# Why the energy drops out at the nucleus

An electron in a p state has a radial function $R(r)$ that vanishes at the nucleus in proportion to $r$. Divide that factor out, $f=R/r$, and what remains is finite and non-zero at the origin. Its relative slope, $g=f'/f$, is drawn below for solutions of the non-relativistic Schrödinger equation with nuclear charge $Z=47$. In three cases the charge sits at a point; in the fourth it is smeared over about 0.1 bohr, a model far wider than any real nucleus.

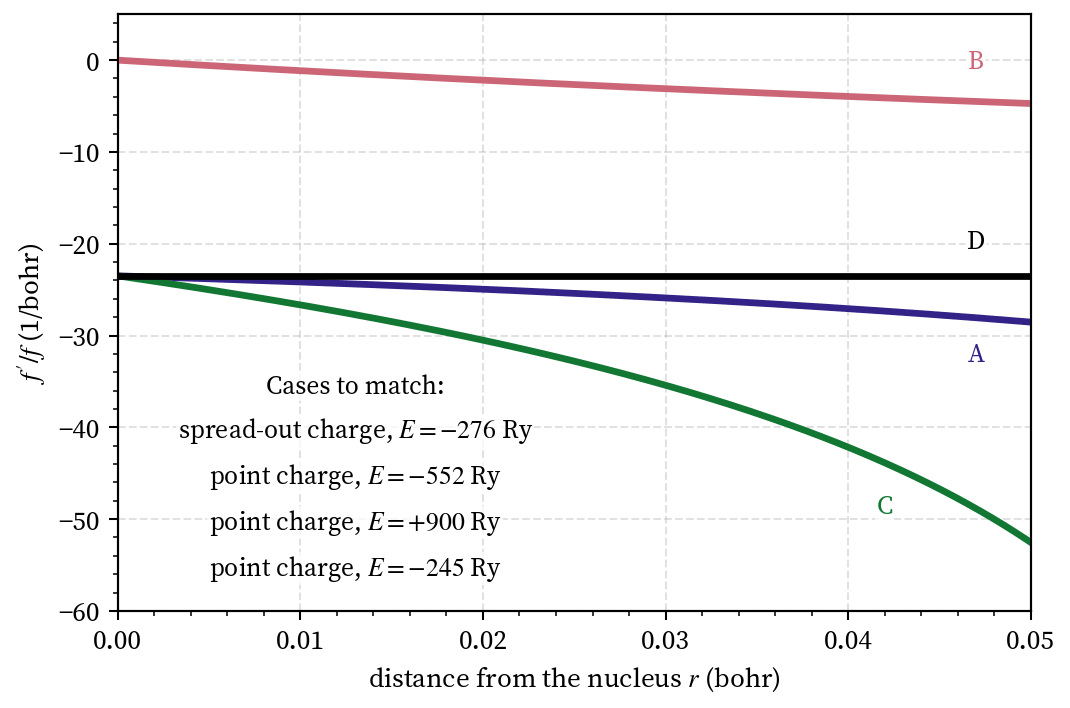

Look at the left edge. Three curves leave from one point and the fourth starts at zero. The list of energies contains two point-charge cases more than 1400 Ry apart, so something holds the common start in place.

**Step 1: what energy can do in a small sphere.** In Rydberg units, with potential $V$ and energy $E$, the equation for $f$ is

$$f''+\frac{4}{r}f'=(V-E)f \quad\Longleftrightarrow\quad (r^4f')'=r^4(V-E)f .$$

Integrate the second form outward from the nucleus. Very close in, $f$ is nearly constant. The point-charge potential $-2Z/r$ then contributes $-2Zf(0)\,r^4/4$ to $r^4f'$, while the energy contributes $-Ef(0)\,r^5/5$. After division by $r^4$, the first contribution stays finite and the second vanishes with $r$. Hence

$$g(0)=-\frac{Z}{2}.$$

Double the height of the common starting point, drop the sign, and you have read the nuclear charge off the axis. No boundary condition at large $r$ was used, so the result covers bound and unbound electrons alike.

**Step 2: why one curve starts at zero.** Smearing the charge makes $V$ finite at the centre. Now the potential, too, contributes only in proportion to $r^5$, and nothing survives the division: $g(0)=0$. That identifies B as the spread-out charge. Its energy, −276 Ry, is close to that of the −245 Ry point-charge case, yet their starting values are far apart. The $1/r$ singularity sets the start.

**Step 3: where the energy enters.** Since $f''/f=g'+g^2$, the equation becomes

$$g'+g^2+\frac{4g}{r}=V-E .$$

For a point charge, insert $g=-Z/2+g_1r$. The $1/r$ terms cancel, and the constant terms give

$$g_1=-\frac{1}{5}\left(E+\frac{Z^2}{4}\right),\qquad \frac{Z^2}{4}=552.25\ \text{Ry}.$$

The energy therefore sets the initial tilt of each curve. At $E=-Z^2/4$ the tilt vanishes. In fact, constant $g=-Z/2$ then solves the whole equation: $g^2$ balances $-E$, and $4g/r$ balances $-2Z/r$, at every distance. This is D, the 2p state, with $f\propto e^{-Zr/2}$.

For the other two energies, the formula predicts tilts in the ratio

$$\frac{900+552}{-245+552}\approx4.7 .$$

Test this at $r=0.02$ bohr by comparing how far C and A have dropped below D. The ratio of the two drops is close to the prediction, even though higher powers of $r$ have begun to bend the curves. C is the unbound electron at +900 Ry; A is the 3p state at −245 Ry. Farther out C steepens because its $f$ is heading for a zero, where $f'/f$ diverges.

**Step 4: reading the smeared potential.** For B the same expansion, now starting from $g(0)=0$, gives $5g_1=V(0)-E$. Take B's change across the whole frame, divide by 0.05 bohr, multiply by five and add $E=-276$ Ry. You should land near −750 Ry. The true centre must lie deeper, because B falls further in the left half of the frame than in the right: its initial tilt is steeper than the average you used. The model's value is −884 Ry.

The common start is thus stable because the energy acts one power of $r$ too late to move it. Any finite, smooth addition to the potential, such as screening by other electrons, arrives equally late. A term as singular as $1/r^2$ would not: relativity brings one in, and for silver it is not negligible, so the exact value $-Z/2$ belongs to the Schrödinger model. Within that model, changing the starting point requires changing the $1/r$ term itself, as B does by removing it.